Deep states and interface states from two subthreshold swings

Problem

Two hydrogenated amorphous silicon transistors on a flexible substrate have a nitride gate dielectric of thickness t = 100 nm. The readings, made for this exercise, refer to T = 300 K:

Thin film, d₁ = 20 nm: S₁ = 120 mV/decade
Thick film, d₂ = 400 nm: S₂ = 215 mV/decade

The swing is S = dV/d(log₁₀ I), with gate voltage V and drain current I. Each reading has an independent standard error σ = 2 mV/decade. We assume permittivities εₛ = 12 ε₀ for the film and εᵢ = 7 ε₀ for the nitride, so Cᵢ = εᵢ/t = 62.0 nF/cm².

Find the model's deep-state density g (per volume and energy) and interface-state density Dᵢₜ (per area and energy), with their errors.

Model

Both densities are constant in energy and shared by the two devices, and g is uniform in depth. The states are in equilibrium with the source and hold all the induced charge. The back surface is field-free. The potential ψ(x) at depth x is measured from flat band, and I is taken proportional to the interface free-electron density, hence to exp(qψₛ/kT), where ψₛ = ψ(0) and q is the elementary charge.

Band bending adds a charge density −q²gψ, so Poisson's equation reads

ψ″ = ψ/L², with screening length L = √(εₛ/(q²g)).

With ψ′(d) = 0, the solution is ψ = ψₛ cosh((d − x)/L)/cosh(d/L). The film's charge per area is −Bψₛ tanh(d/L), where B = εₛ/L = q√(εₛg). Adding the interface charge −q²Dᵢₜψₛ, Gauss's law gives

V − V(flat band) = ψₛ(1 + C/Cᵢ), with C = B tanh(d/L) + q²Dᵢₜ.

One decade of current requires a rise in ψₛ of S₀ = ln(10) kT/q = 59.5 mV, so S = S₀(1 + C/Cᵢ). For d ≫ L,

S = ln(10) (kT/q) [1 + (q√(εₛg) + q²Dᵢₜ)/Cᵢ].

Inversion

The readings give C = Cᵢ(S/S₀ − 1), namely C₁ = 63.0 nF/cm² and C₂ = 162 nF/cm². Treat the second film as thick and set u = d₁/L, so B = εₛu/d₁:

C₁ = B tanh u + q²Dᵢₜ
C₂ = B + q²Dᵢₜ

Subtraction removes the interface term:

u(1 − tanh u) = (C₂ − C₁)d₁/εₛ = 0.186.

The left side vanishes at zero and infinity and has one maximum, 0.278 at u = 0.639, so there are two roots. The root u = 1.27 requires a negative Dᵢₜ and is rejected. The root u = 0.245 gives L = 81.6 nm and

g = εₛ/(qL)² = 1.0 × 10¹⁷ cm⁻³ eV⁻¹
Dᵢₜ = (C₂ − B)/q² = 2.0 × 10¹¹ cm⁻² eV⁻¹.

The thick-film premise is consistent with this solution: 1 − tanh(d₂/L) = 1.1 × 10⁻⁴.

The swing rises with film thickness from 90 mV/decade, set by the interface states alone, and levels off at 215 mV/decade once d exceeds a few screening lengths. The curve is S = S₀(1 + C/Cᵢ) with the extracted g and Dᵢₜ, at t = 100 nm and T = 300 K. The thin-film reading lies on the rise and the thick-film reading on the plateau, so the two weight the deep states differently and can separate g from Dᵢₜ.

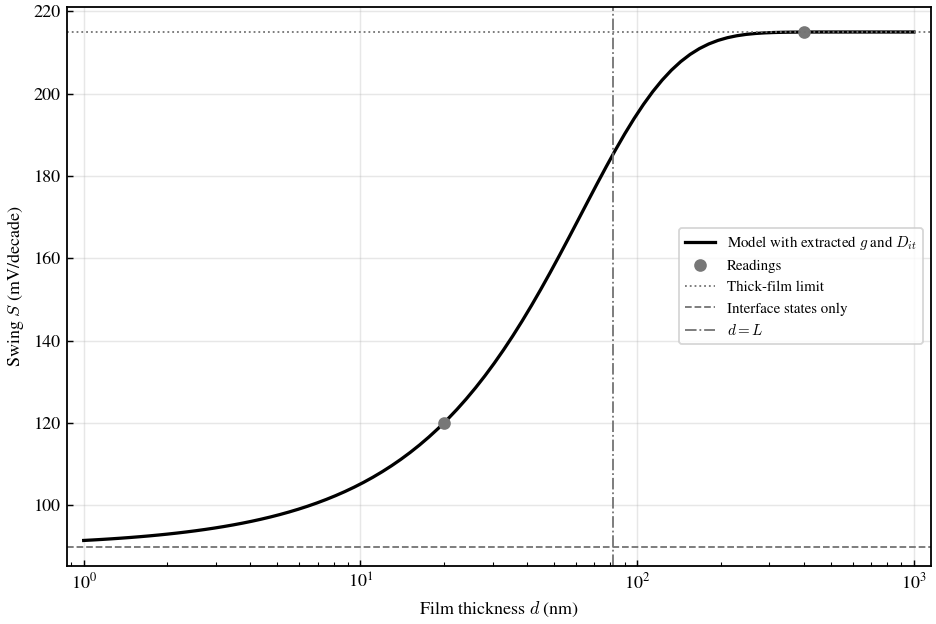

Errors

Each capacitance has standard error s = Cᵢσ/S₀ = 2.1 nF/cm². Define a = d(u tanh u)/du = tanh u + u/cosh²u = 0.471. To first order,

δC₁ = a δB + q²δDᵢₜ
δC₂ = δB + q²δDᵢₜ.

Solving, and using g ∝ B²,

δg/g = 2(δC₂ − δC₁)/[(1 − a)B]
δDᵢₜ = (δC₁ − a δC₂)/[(1 − a)q²].

Independent errors add in quadrature:

σ(g)/g = 2√2 s/[(1 − a)B] = 8.6 %
σ(Dᵢₜ) = s√(1 + a²)/[(1 − a)q²] = 2.7 × 10¹⁰ cm⁻² eV⁻¹.

The correlation coefficient is −(1 + a)/√(2(1 + a²)) = −0.94, so an overestimate of g tends to accompany an underestimate of Dᵢₜ.

A relative error η in Cᵢ shifts both capacitances together, δC₁ = ηC₁ and δC₂ = ηC₂. The same equations then give δg/g = 2.9 η and δDᵢₜ/Dᵢₜ = −0.79 η.